Valley excitation in a uniformly rotating valley phase: reading E and q from a transport trace

Purpose

An electron carried along a silicon MOS interface can leave its local ground valley because the valley phase changes along the path. This page derives the excited probability, then inverts it: three computed probabilities are given, and the valley splitting and phase gradient are inferred with their error bounds.

Model and conventions

The electron stays in one orbital state, and its centre moves as x = vt with constant v from t = 0. The two valley states form the basis, with Pauli matrices τx, τy, τz. The valley Hamiltonian is

H(t) = (E/2) [cos φ τx + sin φ τy], φ = qvt.

Here E > 0 is the full splitting between the two local valley states, and q = dφ/dx is the phase gradient. Both are constant along the path. There is no relaxation or dephasing. The local ground and excited states are

g(φ) = (1, −exp(iφ))/√2, e(φ) = (1, exp(iφ))/√2,

with energies −E/2 and +E/2. The electron starts in g(0).

Excited probability

Write ψ = Uχ with U = exp(−iφτz/2). This rotation turns τx into cos φ τx + sin φ τy, so U†HU = (E/2)τx. The time dependence of U adds −iħU†(dU/dt) = −(ħqv/2)τz. The state χ therefore evolves under the constant Hamiltonian

K = (E/2)τx − (ħqv/2)τz.

Its square is W²/4 times the identity, with W = √(E² + (ħqv)²). Hence

exp(−iKt/ħ) = cos(Wt/2ħ) − (2i/W) K sin(Wt/2ħ).

Up to a phase, U maps the two eigenstates of τx onto e(φ) and g(φ). The τx term of K does not connect these eigenstates, while the τz term connects them with matrix element −ħqv/2. The probability of finding the electron in the local excited valley is therefore

P(t) = A sin²(Wt/2ħ), A = (ħqv)²/(E² + (ħqv)²).

The problem

The following values are made for this exercise. They stand for the output of a numerical propagation of an electron along a silicon MOS interface, rounded to three decimals. The speed is v = 1000 m/s and the sampling step is T = 4 ps.

P₁ = P(T) = 0.114
P₂ = P(2T) = 0.135
P₃ = P(3T) = 0.004

The full trace rises without a turn from t = 0 to t = T. Rounding moves each value by at most δ = 0.0005. The settings v and T carry no error. Find E and |q|, and bound their errors to first order in δ.

Solution

1. Find the angle. Let θ = WT/2ħ. Then P₁ = A sin²θ and P₂ = A sin²2θ = (4 cos²θ) A sin²θ. The unknown A cancels in the ratio:

P₂/P₁ = 4 cos²θ.

The function sin²(Wt/2ħ) first turns at Wt/2ħ = π/2, so the rising trace requires θ ≤ π/2. The cosine is then not negative, and

θ = arccos(½√(P₂/P₁)) = 0.9955 rad.

The rise condition is needed: replacing θ by π − θ or by θ + π leaves P₁, P₂ and P₃ unchanged.

2. Find the amplitude. From P₁ = A sin²θ,

A = P₁/sin²θ = 4P₁²/(4P₁ − P₂) = 0.1619.

3. Separate the two energies. The angle gives W = 2ħθ/T = 0.3276 meV. Since A = (ħqv/W)² and 1 − A = (E/W)²,

E = (2ħθ/T) √(1 − A) = 0.2999 meV,
|q| = 2θ√A/(vT) = 0.2003 nm⁻¹.

The sign of q stays open, because P depends on q².

4. Use the third value as a check. The identity sin 3θ = sin θ (4 cos²θ − 1) gives a relation without free parameters:

P₃ = (P₂ − P₁)²/P₁.

The first two values predict P₃ = 0.00387. This differs from the given P₃ by less than δ, so the three values are consistent with a single oscillation frequency.

The excited probability P(t) is plotted against time for the inferred E = 0.2999 meV and |q| = 0.2003 nm⁻¹ at v = 1000 m/s, together with the three given values. The curve is fixed by P₁ and P₂, which lie on either side of its first maximum, and it also meets P₃ close to its return to zero.

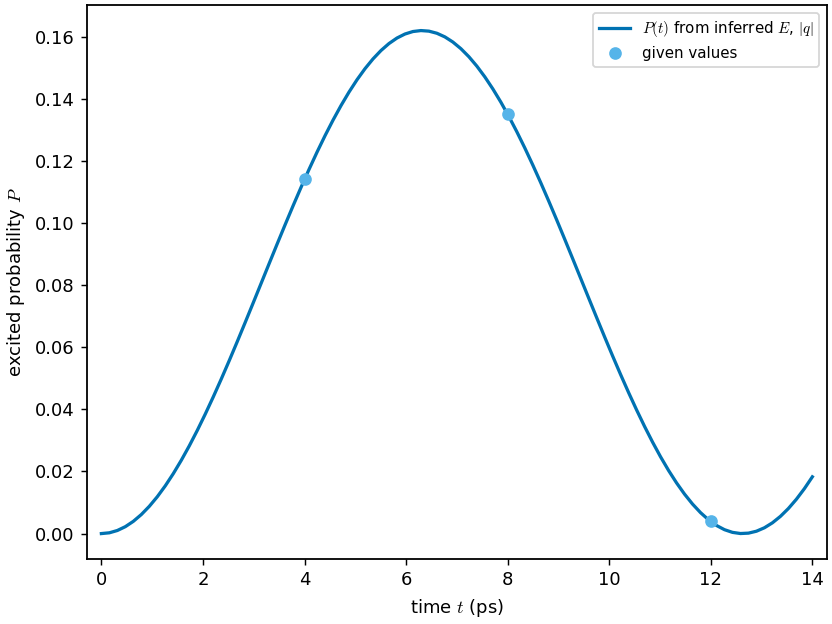

How the data errors carry through

Let p₁ = δP₁/P₁ and p₂ = δP₂/P₂ be the relative errors, and let k = cot θ. Taking the logarithmic differential of cos²θ = P₂/(4P₁) gives −2 tan θ δθ = p₂ − p₁, so

δθ = (k/2)(p₁ − p₂).

Likewise, A = P₁/sin²θ gives

δA/A = p₁ − 2k δθ = (1 − k²)p₁ + k²p₂.

For the splitting, define g = A/(1 − A) = (ħqv/E)². The formulas of step 3 then give

δE/E = δθ/θ − (g/2) δA/A,
δ|q|/|q| = δθ/θ + (1/2) δA/A.

Inserting δθ and δA, write δE/E = a₁p₁ + a₂p₂ and δ|q|/|q| = b₁p₁ + b₂p₂, with

a₁ = k/(2θ) − g(1 − k²)/2 = 0.270
a₂ = −k/(2θ) − gk²/2 = −0.366
b₁ = k/(2θ) + (1 − k²)/2 = 0.615
b₂ = −k/(2θ) + k²/2 = −0.115

Each rounding error can have either sign. The largest first-order error is therefore the sum of magnitudes:

ΔE = E (|a₁|δ/P₁ + |a₂|δ/P₂) = 7.6 × 10⁻⁴ meV,
Δq = |q| (|b₁|δ/P₁ + |b₂|δ/P₂) = 6.3 × 10⁻⁴ nm⁻¹.

In both cases the first coefficient is positive and the second negative, so the upper bound belongs to P₁ + δ and P₂ − δ. Repeating the full inversion with these two values raises E by 7.6 × 10⁻⁴ meV and |q| by 6.3 × 10⁻⁴ nm⁻¹. Each shift differs from its first-order bound by less than a tenth of that bound.

If v did carry a relative error ε, it would add −ε to the relative error of |q| to first order. The inferred E would not change, since v does not enter its formula.

What a shorter sampling step would do

Let θ → 0 at fixed g. The coefficients for the splitting grow without bound:

θ²a₁ → (1 + g)/2, θ²a₂ → −(1 + g)/2.

Those for the gradient stay finite:

b₁ → 2/3, b₂ → −1/6.

The reason is visible in P(t). At short times sin²(Wt/2ħ) → (Wt/2ħ)², so W cancels against the denominator of A and P → (qvt/2)². The leading term contains q but not E. At fixed relative errors of the data, a short step thus keeps a finite error in |q| and loses the splitting.

Answer

E = 0.2999 ± 0.0008 meV
|q| = 0.2003 ± 0.0006 nm⁻¹

The three values were generated from the model with E = 0.300 meV and an assumed gradient q = 0.2 nm⁻¹, then rounded. Both parameters lie within the inferred bounds.